\section*{Kelvin eigenmoduli: from Mandel notation to a zinc film}

A crystal under small homogeneous strain stores energy in at most six independent elastic modes, each with its own modulus. The six problems below derive these modes, find them for cubic and hexagonal crystals, and use them to see where a stressed zinc film stores its energy.

\textbf{Conventions.} Stress and strain are symmetric tensors related by $\sigma_{ij}=C_{ijkl}\varepsilon_{kl}$, with repeated indices summed. The energy density is $W=\tfrac12\sigma_{ij}\varepsilon_{ij}$, and $C_{ijkl}=C_{klij}$. The crystal is free of stress before it is strained. Voigt constants $C_{IJ}$ use the index order $11,22,33,23,13,12$ and the engineering shears $2\varepsilon_{23},2\varepsilon_{13},2\varepsilon_{12}$. Cubic axes lie along 1, 2, 3, and the hexagonal $c$ axis lies along 3. A hat marks Mandel notation.

\subsection*{Problem 1. Why the factor $\sqrt2$?}

Define the Mandel vectors
\begin{equation}
\begin{aligned}
\hat\varepsilon&=(\varepsilon_{11},\varepsilon_{22},\varepsilon_{33},\sqrt2\,\varepsilon_{23},\sqrt2\,\varepsilon_{13},\sqrt2\,\varepsilon_{12}),\\
\hat\sigma&=(\sigma_{11},\sigma_{22},\sigma_{33},\sqrt2\,\sigma_{23},\sqrt2\,\sigma_{13},\sqrt2\,\sigma_{12}).
\end{aligned}
\end{equation}
Show that the energy is an ordinary scalar product, find the stiffness matrix $\hat C$, and show that its eigenvalues do not depend on the coordinate frame.

\textbf{Solution.} The double sum $\sigma_{ij}\varepsilon_{ij}$ contains each shear product twice. Two factors $\sqrt2$ supply the same 2, so
\begin{equation}
W=\tfrac12\,\hat\sigma\cdot\hat\varepsilon .
\end{equation}

Let $D=\mathrm{diag}(1,1,1,\sqrt2,\sqrt2,\sqrt2)$. The Voigt stress vector is $D^{-1}\hat\sigma$. The Voigt strain vector is $D\hat\varepsilon$, because its shears carry a factor 2. Inserting both into the Voigt law gives
\begin{equation}
\hat\sigma=\hat C\hat\varepsilon,\qquad \hat C=D\,C\,D .
\label{eq:mandel}
\end{equation}
The normal block of $C$ is kept, the blocks that couple normal and shear components gain $\sqrt2$, and the shear block gains 2. Since $C$ is symmetric, so is $\hat C$.

A rotation $R$ changes the strain tensor to $R\varepsilon R^{T}$. This leaves $\mathrm{tr}(\varepsilon^2)=\hat\varepsilon\cdot\hat\varepsilon$ unchanged. The corresponding linear map $\hat\varepsilon\to Q\hat\varepsilon$ therefore preserves length in six dimensions, which means that $Q$ is orthogonal. Stress transforms with the same $Q$, so
\begin{equation}
\hat C'=Q\,\hat C\,Q^{T}.
\end{equation}
This is a similarity transformation, and it preserves the eigenvalues.

\subsection*{Problem 2. Six modes and the count of 21}

Write $\hat C$ in terms of its eigenvalues. Deduce the energy, the compliance and the condition for mechanical stability. Then account for the 21 independent constants of a general crystal.

\textbf{Solution.} A real symmetric matrix has real eigenvalues and orthogonal eigenspaces. Let $\lambda_k$ be the distinct eigenvalues and $P_k$ the orthogonal projectors onto their eigenspaces. Then
\begin{equation}
\hat C=\sum_k\lambda_kP_k,\qquad P_kP_l=\delta_{kl}P_k,\qquad \sum_kP_k=1 .
\label{eq:spectral}
\end{equation}
The $\lambda_k$ are the Kelvin eigenmoduli, and the unit eigenvectors are the eigenstrains. A strain along an eigenstrain produces a stress parallel to it. For a general strain the energy separates:
\begin{equation}
W=\tfrac12\sum_k\lambda_k\,|P_k\hat\varepsilon|^2 .
\label{eq:energy}
\end{equation}
Mechanical stability here means $W>0$ for every nonzero homogeneous strain. By (\ref{eq:energy}) this holds if and only if all $\lambda_k$ are positive. The compliance is then
\begin{equation}
\hat C^{-1}=\sum_k\lambda_k^{-1}P_k .
\label{eq:compliance}
\end{equation}

A symmetric $6\times6$ matrix has 21 independent entries. Suppose that its six eigenvalues are distinct and that no continuous set of rotations leaves it unchanged. The eigenvalues account for 6 parameters. The first eigenvector is a unit vector in six dimensions and has 5 free parameters, the next has 4, and so on, which gives $5+4+3+2+1=15$. Of these, 3 are the angles that orient the crystal in space. The other 12 describe the shapes of the eigenstrains and are called distributors:
\begin{equation}
21=6\ \text{moduli}+12\ \text{distributors}+3\ \text{angles}.
\end{equation}

\subsection*{Problem 3. Cubic crystals}

A cubic crystal has $C_{11}=C_{22}=C_{33}$, $C_{12}=C_{13}=C_{23}$ and $C_{44}=C_{55}=C_{66}$, and its other Voigt constants vanish. Find the eigenmoduli. Then rotate the frame by $\pi/4$ about axis 3 and compare the eigenvalues of the Voigt and Mandel matrices.

\textbf{Solution.} Let $j=(1,1,1,0,0,0)/\sqrt3$ be the unit dilatation. Each row of the normal block sums to $C_{11}+2C_{12}$, so $j$ is an eigenvector with that modulus. If the three normal components sum to zero, the block multiplies them by $C_{11}-C_{12}$. Such vectors form a two-dimensional space. By (\ref{eq:mandel}) the three shears have modulus $2C_{44}$. Hence
\begin{equation}
\begin{aligned}
\lambda_1&=C_{11}+2C_{12}&&\text{(once)},\\
\lambda_2&=C_{11}-C_{12}&&\text{(twice)},\\
\lambda_3&=2C_{44}&&\text{(three times)}.
\end{aligned}
\end{equation}
The projectors are $P_1=jj^{T}$, $P_2=\mathrm{diag}(1,1,1,0,0,0)-P_1$ and $P_3=\mathrm{diag}(0,0,0,1,1,1)$. They contain no material constant, so a cubic crystal has no distributor.

Now consider the unit strain $b=(1,-1,0,0,0,0)/\sqrt2$ and the unit shear $e_6=(0,0,0,0,0,1)$. The rotation by $\pi/4$ turns $b$ into $e_6$ and $e_6$ into $-b$. In the new frame $e_6$ therefore has modulus $C_{11}-C_{12}$ and $b$ has modulus $2C_{44}$. The Mandel spectrum is the same as before.

The Voigt matrix behaves differently. Its entry for $e_6$ is half the Mandel entry. Before the rotation, $b$ and $e_6$ contribute the Voigt eigenvalues $C_{11}-C_{12}$ and $C_{44}$. After it they contribute $2C_{44}$ and $(C_{11}-C_{12})/2$, while the other four eigenvalues stay the same. For a stable crystal the two pairs agree if and only if $C_{11}-C_{12}=2C_{44}$. Without this equality, the Voigt eigenvalues depend on the frame and are not material constants.

\subsection*{Problem 4. Hexagonal crystals and the mixing angle}

A hexagonal crystal has five independent constants, $C_{11}=C_{22}$, $C_{12}$, $C_{13}=C_{23}$, $C_{33}$ and $C_{44}=C_{55}$, together with $C_{66}=(C_{11}-C_{12})/2$. Its other Voigt constants vanish. Find the eigenmoduli and eigenstrains for $C_{13}>0$.

\textbf{Solution.} In the basal plane, $b$ and $e_6$ both have modulus $C_{11}-C_{12}$, since $2C_{66}=C_{11}-C_{12}$. The two shears that contain the $c$ axis have modulus $2C_{44}$. Two directions remain, and both are symmetric about the $c$ axis:
\begin{equation}
u=(1,1,0,0,0,0)/\sqrt2,\qquad a=(0,0,1,0,0,0).
\end{equation}
Multiplication by $\hat C$ gives
\begin{equation}
\begin{aligned}
\hat C u&=(C_{11}+C_{12})\,u+\sqrt2\,C_{13}\,a,\\
\hat C a&=\sqrt2\,C_{13}\,u+C_{33}\,a .
\end{aligned}
\end{equation}
The last two eigenmoduli are thus the roots of
\begin{equation}
(x-C_{11}-C_{12})(x-C_{33})=2C_{13}^2 .
\label{eq:roots}
\end{equation}

To find the eigenvectors, set
\begin{equation}
\begin{aligned}
\rho&=\tfrac12\sqrt{(C_{11}+C_{12}-C_{33})^2+8C_{13}^2},\\
\cos2\theta&=\frac{C_{11}+C_{12}-C_{33}}{2\rho},\qquad
\sin2\theta=\frac{\sqrt2\,C_{13}}{\rho},
\end{aligned}
\label{eq:theta}
\end{equation}
with $0<\theta<\pi/2$. In the basis $(u,a)$ the matrix is the mean $\tfrac12(C_{11}+C_{12}+C_{33})$ times the identity, plus
\begin{equation}
\rho\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}.
\end{equation}
This second part multiplies $(\cos\theta,\sin\theta)$ by $\rho$ and $(-\sin\theta,\cos\theta)$ by $-\rho$. The result is
\begin{equation}
\begin{aligned}
\lambda_\pm&=\tfrac12(C_{11}+C_{12}+C_{33})\pm\rho,\\
v_+&=\cos\theta\,u+\sin\theta\,a,\qquad
v_-=-\sin\theta\,u+\cos\theta\,a .
\end{aligned}
\label{eq:pm}
\end{equation}

The five constants have become four moduli and one distributor, the mixing angle $\theta$. The crystal is stable if and only if $C_{11}-C_{12}$, $C_{44}$ and $\lambda_-$ are positive, because $\lambda_+>\lambda_-$.

\subsection*{Problem 5. What the angle does under load}

Take a stable hexagonal crystal with $C_{13}>0$.
(a) When does the soft axisymmetric eigenstrain $v_-$ conserve volume?
(b) Find the bulk modulus $K$ in terms of the modes.
(c) A film has its $c$ axis along the surface normal, a free surface and equal in-plane strains $\varepsilon$ without shear. Find its biaxial modulus $M=\sigma/\varepsilon$ and the share of its energy held by the soft mode.

\textbf{Solution.} (a) The unit dilatation lies in the plane of $u$ and $a$:
\begin{equation}
j=\cos\alpha\,u+\sin\alpha\,a,\qquad \tan\alpha=1/\sqrt2 .
\end{equation}
The relative volume change of a small strain is its trace, $\sqrt3\,j\cdot\hat\varepsilon$. For the soft eigenstrain it equals
\begin{equation}
\mathrm{tr}\,v_-=\sqrt3\,\sin(\alpha-\theta).
\label{eq:trace}
\end{equation}
It vanishes if and only if $\theta=\alpha$. Since $\tan2\alpha=2\sqrt2$, (\ref{eq:theta}) turns this condition into $C_{13}=C_{11}+C_{12}-C_{33}$.

(b) A pressure $p$ is the stress $\hat\sigma=-\sqrt3\,p\,j$. Its components along $v_+$ and $v_-$ are proportional to $\cos(\alpha-\theta)$ and $\sin(\alpha-\theta)$. With the compliance (\ref{eq:compliance}), the volume change per unit pressure gives
\begin{equation}
\frac1K=3\left[\frac{\cos^2(\alpha-\theta)}{\lambda_+}+\frac{\sin^2(\alpha-\theta)}{\lambda_-}\right].
\label{eq:bulk}
\end{equation}

(c) The free surface requires $\sigma_{33}=0$, so $\hat\sigma=\sqrt2\,\sigma\,u$. The in-plane strain follows from $u\cdot\hat\varepsilon=\sqrt2\,\varepsilon$. Therefore
\begin{equation}
\frac1M=\frac{\cos^2\theta}{\lambda_+}+\frac{\sin^2\theta}{\lambda_-},\qquad W=\sigma\varepsilon=M\varepsilon^2 .
\label{eq:film}
\end{equation}
The two terms of $1/M$ are proportional to the energies in the two modes, so the soft mode holds the share
\begin{equation}
f_-=\frac{M\sin^2\theta}{\lambda_-}.
\label{eq:share}
\end{equation}

The Voigt constants give a second route to $M$. From $\sigma_{33}=2C_{13}\varepsilon+C_{33}\varepsilon_{33}=0$ one finds
\begin{equation}
\varepsilon_{33}=-\frac{2C_{13}}{C_{33}}\,\varepsilon,\qquad
M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .
\label{eq:direct}
\end{equation}

\subsection*{Problem 6. Zinc}

The compiled room-temperature constants of hcp zinc (listed by D. N. Blaschke) are $C_{11}=163.68$, $C_{12}=36.4$, $C_{13}=53$, $C_{33}=63.47$ and $C_{44}=38.79$ GPa. Find the eigenmoduli and the mixing angle of the two axisymmetric eigenstrains. Then treat a zinc film with these bulk constants, in the geometry of Problem 5(c), at an assumed in-plane strain of 0.1\,\%.

\textbf{Solution.} The two axisymmetric moduli follow from (\ref{eq:pm}), and the other two are differences and multiples of the constants:

\begin{center}
\begin{tabular}{lll}
Mode & Multiplicity & Modulus (GPa)\\ \hline
Stiff axisymmetric, $\lambda_+$ & 1 & 233\\
Basal shear, $C_{11}-C_{12}$ & 2 & 127\\
Shear containing $c$, $2C_{44}$ & 2 & 77.6\\
Soft axisymmetric, $\lambda_-$ & 1 & 30.4
\end{tabular}
\end{center}

All moduli are positive, so these constants describe a mechanically stable crystal. The softest mode is axisymmetric and is not one of the shears with modulus $2C_{44}$. Its modulus is also smaller than each of the three diagonal constants $C_{11}$, $C_{33}$ and $C_{44}$.

\emph{Mixing angle.} Here $C_{11}+C_{12}>C_{33}$, so (\ref{eq:theta}) can be written as
\begin{equation}
\theta=\tfrac12\arctan\frac{2\sqrt2\,C_{13}}{C_{11}+C_{12}-C_{33}}=23.8^\circ .
\end{equation}
The dilatation lies at $\alpha=35.3^\circ$, so the stiff eigenstrain is tilted from it by $11.4^\circ$ towards $u$. The normal components of the eigenstrains are

\begin{center}
\begin{tabular}{lll}
Eigenstrain & $\varepsilon_{11}=\varepsilon_{22}$ & $\varepsilon_{33}$\\ \hline
$v_+$ & $0.647$ & $0.404$\\
$v_-$ & $-0.286$ & $0.915$
\end{tabular}
\end{center}

The soft mode stretches the $c$ axis and contracts the basal plane. Per unit of axial stretch, each basal direction contracts by $\tan\theta/\sqrt2=0.312$. Constant volume would need $1/2$, so the volume grows in this mode. Equation (\ref{eq:trace}) gives the trace $0.343$ for the unit eigenstrain.

\emph{Pressure.} Because of this trace, pressure also drives the soft mode. Equation (\ref{eq:bulk}) gives $K=61.6$ GPa. The soft mode receives the fraction $\sin^2(\alpha-\theta)=0.0393$ of the squared stress but supplies the fraction $0.239$ of the compressibility.

\emph{Film.} Equation (\ref{eq:film}) gives $M=112$ GPa. At the assumed strain the model film carries an in-plane stress of 112 MPa and an energy density of 0.112 MJ/m$^3$. By (\ref{eq:direct}) its thickness strain is $-0.167\,\%$, which is larger in magnitude than the in-plane strain.

The soft mode holds the share $f_-=0.600$ of the film energy, more than half. The stress points along $u$, which lies closer to the stiff eigenstrain, and the soft mode receives the fraction $\sin^2\theta=0.163$ of the squared stress. The ratio $\lambda_+/\lambda_-=7.68$ outweighs this small fraction: the soft mode stores $\tan^2\theta\,\lambda_+/\lambda_-=1.50$ times the energy of the stiff one. In this film geometry, the mixing angle and the two axisymmetric moduli together fix both the biaxial modulus and the division of the energy.

Dividing the squared stress in each mode by its modulus turns the fractions of squared stress into shares of the energy. The figure shows both quantities for the soft mode of zinc, with the elastic constants held fixed, as the stress direction $\cos\varphi\,u+\sin\varphi\,a$ turns through the film geometry at $\varphi=0$ and pressure at $\varphi=\alpha$. Both vanish at $\varphi=\theta=23.8^\circ$, where the stress lies along the stiff eigenstrain, and on either side the energy share rises much faster than the fraction of squared stress.

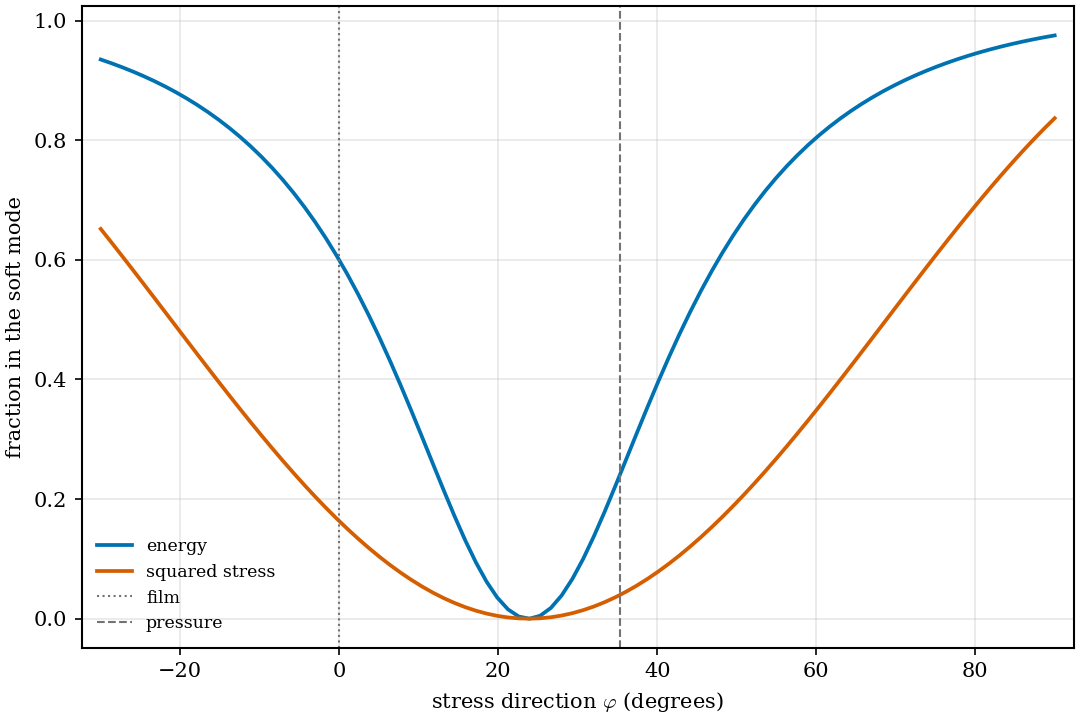

